Valence-band parameters of strained SiGe from eight energies

A SiGe layer with Ge fraction f = 0.7 is coherent on a relaxed (001) buffer with f = 0.5. We infer its Luttinger parameters γ₁, γ₂, γ₃ and shear deformation potential b from band energies. At each "Predict", answer before reading on.

The model

Treat the layer as a homogeneous, strained cubic crystal without confinement, with z along [001], and omit the split-off band. Energies are electron energies, and γ₂ and γ₃ are taken as positive. Assume a lattice constant proportional to 1 + λf with λ = 0.04, and an elastic ratio C₁₂/C₁₁ = 0.4. Coherence and zero stress along z give a shear-free strain tensor e with

exx = eyy = a(buffer)/a(layer) − 1 = −0.778 %,
ezz = −2(C₁₂/C₁₁)exx = 0.623 %.

With m₀ the free-electron mass, Λ = ħ²/2m₀ and K = Λk², define

Q = Λγ₂(kx² + ky² − 2kz²) + Qs, with Qs = b(ezz − exx),
R = −√3 Λ[γ₂(kx² − ky²) − 2iγ₃kxky],
S = 2√3 Λγ₃(kx − iky)kz.

In the basis Jz = 3/2, 1/2, −1/2, −3/2, where ±3/2 are the heavy holes and ±1/2 the light holes, the Luttinger–Kohn Hamiltonian with Bir–Pikus strain terms is H = (av Tr e − γ₁K)·1 − M. Here av is the hydrostatic deformation potential, and M has the rows

(Q, −S, R, 0)
(−S*, −Q, 0, R)
(R*, 0, −Q, S)
(0, R*, S*, Q).

Predict: what does squaring M reveal?

The off-diagonal products cancel, leaving M² = h²·1 with h² = Q² + |R|² + |S|². Since M is traceless, its eigenvalues are +h and −h, each twice. The two doubly degenerate branches are

E± = av Tr e − γ₁K ± √(Q² + |R|² + |S|²).

For kz = 0, put u = γ₂K and w = γ₃K. Then

along [100]: h² = (Qs + u)² + 3u²,
along [110]: h² = (Qs + u)² + 3w².

The data

These values are made for the exercise and rounded, so the inferred parameters are the model's. They share an unknown energy zero, and each has an independent standard error σ = 0.1 meV.

Row 0, k = 0: E₊ = 42.7 meV, E₋ = −22.7 meV
Row 1, k = 0.2 nm⁻¹ along [100]: E₊ = 28.3 meV, E₋ = −32.1 meV
Row 2, k = 0.2 nm⁻¹ along [110]: E₊ = 29.0 meV, E₋ = −32.8 meV
Row 3, k = 0.4 nm⁻¹ along [100]: E₊ = −8.4 meV, E₋ = −66.7 meV

Predict: which combinations separate the unknowns?

Take the centre c = (E₊ + E₋)/2 and half-gap h = (E₊ − E₋)/2, indexed by row. The term av Tr e merges with the unknown zero, so av cannot be inferred. With K = 1.524 meV for rows 1 and 2,

γ₁ = (c₀ − c₁)/K = 7.81.

Row 0 gives δ = |Qs| = h₀ = 32.70 meV, whereas h₁ = 30.20 meV is smaller.

Predict: what sign has b?

Since h₁² − δ² = 2Qs·u + 4u² is negative and u is positive, Qs = −δ. The heavy holes therefore lie on top at k = 0, and

b = −δ/(ezz − exx) = -2.33 eV.

Predict: does row 1 fix γ₂?

The equation h₁² = δ² − 2δu + 4u² has two roots,

u = (δ ∓ D)/4, with D = √(4h₁² − 3δ²),

giving γ₂ = 1.92 or 8.81. For row 3 these predict half-gaps of 29.19 and 95.32 meV. The datum h₃ = 29.15 meV selects the smaller root, for which D = δ − 4u. Row 2 then gives

γ₃ = √{[h₂² − (δ − u)²]/3}/K = 3.14.

How the errors carry through

Work to first order in the errors, with k error-free and row 3 used just to select the root. Each c and h has standard error s = σ/√2. Within a row their covariance is (σ² − σ²)/4 = 0, so all are uncorrelated. Hence

σ(γ₁) = σ/K = 0.07.

Differentiating the equations for h₁² and h₂² gives

D du = (δ − u)dδ − h₁dh₁,
3w dw = h₂dh₂ − (δ − u)(dδ − du) = h₂dh₂ + p(3u dδ − h₁dh₁),

where p = (δ − u)/D. Adding in quadrature,

σ(γ₂) = s√[(δ − u)² + h₁²]/(KD) = 0.09,
σ(γ₃) = s√[h₂² + p²(9u² + h₁²)]/(3wK) = 0.18.

An assumed independent relative error η = 5 % in ezz − exx leaves the γ values untouched, because their formulas contain δ and not the strain. It dominates the error of b:

σ(b) = |b|√[(s/δ)² + η²] = 0.12 eV.

Predict: would another k for rows 1 and 2 be better?

As k → 0, σ(γ₂) approaches σ/K, growing as k⁻², while σ(γ₃) approaches σδ/(3γ₃K²), growing as k⁻⁴. Raising k has its own hazard. At K = δ/(4γ₂), or k = 0.334 nm⁻¹, the [100] gap is at its minimum, the two roots merge, and D = 0 makes both first-order errors diverge.

How much is gained by moving k between these two hazards, or past the second? The plot shows the three first-order errors against the k of rows 1 and 2, with σ = 0.1 meV, with δ, γ₂ and γ₃ held at their inferred values, and with D = |δ − 4u|. Going somewhat above 0.2 nm⁻¹ roughly halves σ(γ₃) but barely improves σ(γ₂); past the divergence at 0.334 nm⁻¹, where the larger root becomes the true one, both fall again, while σ(γ₁) falls as k⁻² throughout.

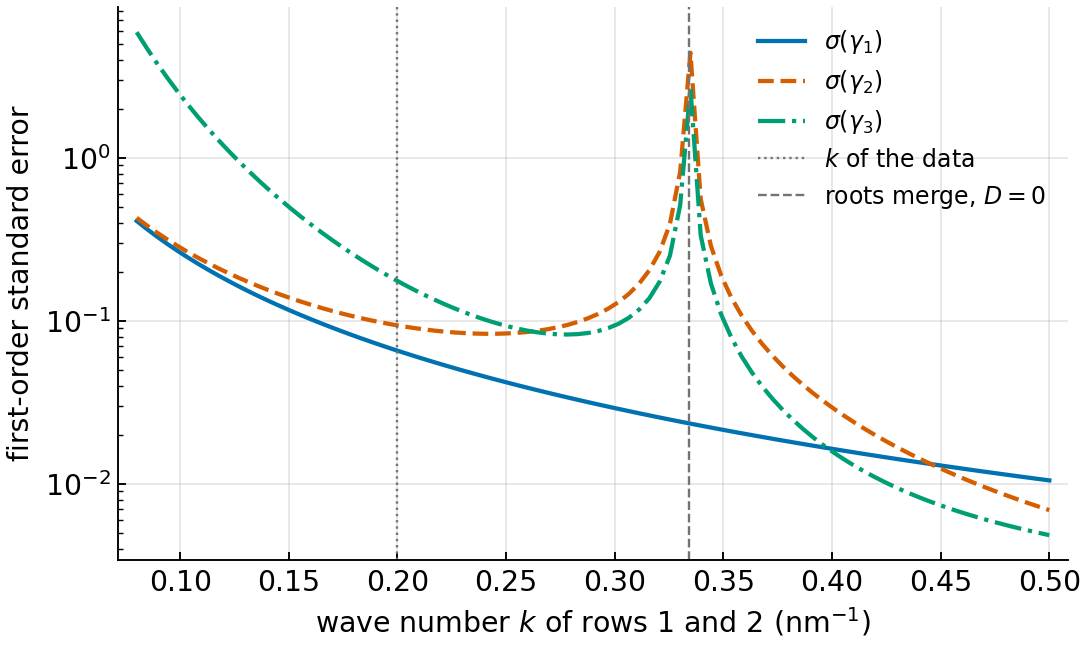

Predict: which branch has the smaller in-plane mass?

To first order in K, h = δ − γ₂K in both directions, so E± falls as (γ₁ ± γ₂)K. The band-edge hole masses are m± = m₀/(γ₁ ± γ₂), with relative errors √[σ(γ₁)² + σ(γ₂)²]/(γ₁ ± γ₂), because γ₁ comes from centres and γ₂ from half-gaps. Thus

m₊/m₀ = 0.103 ± 0.001,
m₋/m₀ = 0.170 ± 0.003.

The upper, heavy-hole branch is the lighter one in the plane.